## Field-swept linewidth of an epitaxial Fe film

**Problem.** Model an epitaxial (001) Fe film as one uniform magnetisation $M_s\mathbf m$, with $|\mathbf m|=1$. The static field $B=\mu_0H>0$ lies along the in-plane cubic axis $x$; $z$ is the film normal. A weak microwave field $h$ (in tesla) along $y$ has fixed amplitude and frequency 35 GHz. Gilbert damping is the sole source of loss.

Assumed model parameters:

| Quantity | Value |
|---|---|
| $g$ factor | 2.1 |
| damping $\alpha$ | 0.003 |
| effective demagnetising field $B_M$ | 2 T |
| cubic anisotropy field $B_a=2K_1/M_s$ | 60 mT |

Find the resonance field, the ratio of the precession axes, and the full width at half maximum (FWHM) of the absorption against $B$.

**Solution.**

*1. Stiffness fields.* The energy density divided by $M_s$ is

$$u=-Bm_x+\tfrac12B_Mm_z^2+\tfrac12B_a(m_x^2m_y^2+m_y^2m_z^2+m_z^2m_x^2).$$

With $B_a,B_M>0$, $x$ is an easy axis. Eliminate $m_x=\sqrt{1-m_y^2-m_z^2}$ and expand to second order:

$$u\simeq -B+\tfrac12B_1m_y^2+\tfrac12B_2m_z^2,\qquad B_1=B+B_a,\quad B_2=B+B_a+B_M.$$

*2. Linear response.* Convention: $\gamma=g\mu_B/\hbar>0$, time factor $e^{-i\omega t}$, and

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Set $w=\omega/\gamma$ and $\delta=\alpha w$, both in tesla. To first order in $m_y,m_z,h$:

$$(B_1-i\delta)m_y+iw\,m_z=h,\qquad -iw\,m_y+(B_2-i\delta)m_z=0.$$

Hence

$$\chi=\frac{m_y}{h}=\frac{B_2-i\delta}{(B_1-i\delta)(B_2-i\delta)-w^2}.$$

The absorbed power is proportional to $\omega\,\mathrm{Im}\,\chi$.

*3. Resonance field.* Without damping, the denominator vanishes at $B=B_r$, where $B_1B_2=w^2$:

$$B_r=-B_a-\frac{B_M}{2}+\sqrt{\frac{B_M^2}{4}+w^2}.$$

Here $\gamma/2\pi$ = 29.4 GHz/T, so $w$ = 35 GHz / (29.4 GHz/T) = 1.19 T, and **$B_r$ = 0.495 T**.

*4. Precession axes.* At $B_r$ the stiffness fields are $B_{1r}$ = 0.555 T and $B_{2r}$ = 2.55 T. For $\alpha\to0$ the second linear equation gives

$$|m_y/m_z|=B_{2r}/w=\sqrt{B_{2r}/B_{1r}},$$

which is **2.15**: the precession is elliptical.

*5. Linewidth.* Let $S=B_{1r}+B_{2r}$. Then $B_1B_2-w^2=(B-B_r)(B-B_r+S)$. Damping replaces $B$ by $B-i\delta$ throughout $\chi$, so partial fractions give

$$\mathrm{Im}\,\chi=\frac{B_{2r}}{S}\,\frac{\delta}{(B-B_r)^2+\delta^2}+\frac{B_{1r}}{S}\,\frac{\delta}{(B-B_r+S)^2+\delta^2}.$$

At $B_r$ the second term is 2.9 × 10⁻⁷ of the first. Dropping it leaves a Lorentzian that reaches half maximum at $B-B_r=\pm\delta$:

$$\boxed{\mu_0\Delta H=2\delta=\frac{2\alpha\omega}{\gamma}}$$

Numerically, $\mu_0\Delta H$ = 2 × 0.003 × 1.19 T = **7.14 mT**.

*6. Check.* The full $\mathrm{Im}\,\chi$, with both terms, falls to half its value at $B_r$ at two fields 7.14 mT apart. Setting $B_M=0$ makes the precession circular; the same calculation gives 7.14 mT. The ellipticity changes the weight of the resonant Lorentzian, $B_{2r}/S$, but not its width.

The field offset $B-B_r$, taken from each film's own resonance field, is the variable against which the full $\mathrm{Im}\,\chi$ is plotted for $B_M$ = 2 T and for $B_M=0$, with the frequency fixed at 35 GHz, $g$ = 2.1 and $\alpha$ = 0.003. The elliptical case has the higher peak, yet both curves fall to half their own maximum at the same offsets $\pm\delta$.

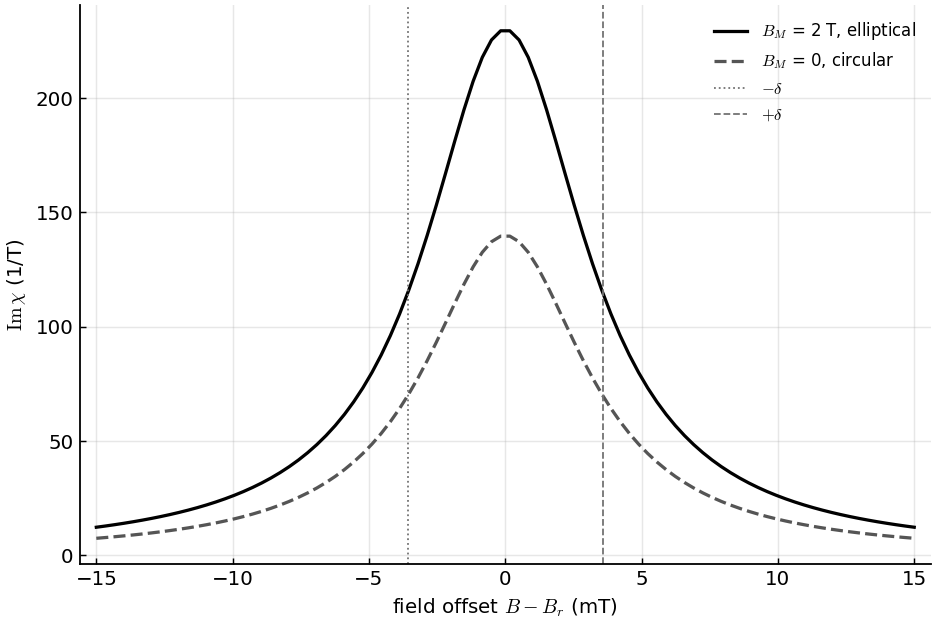

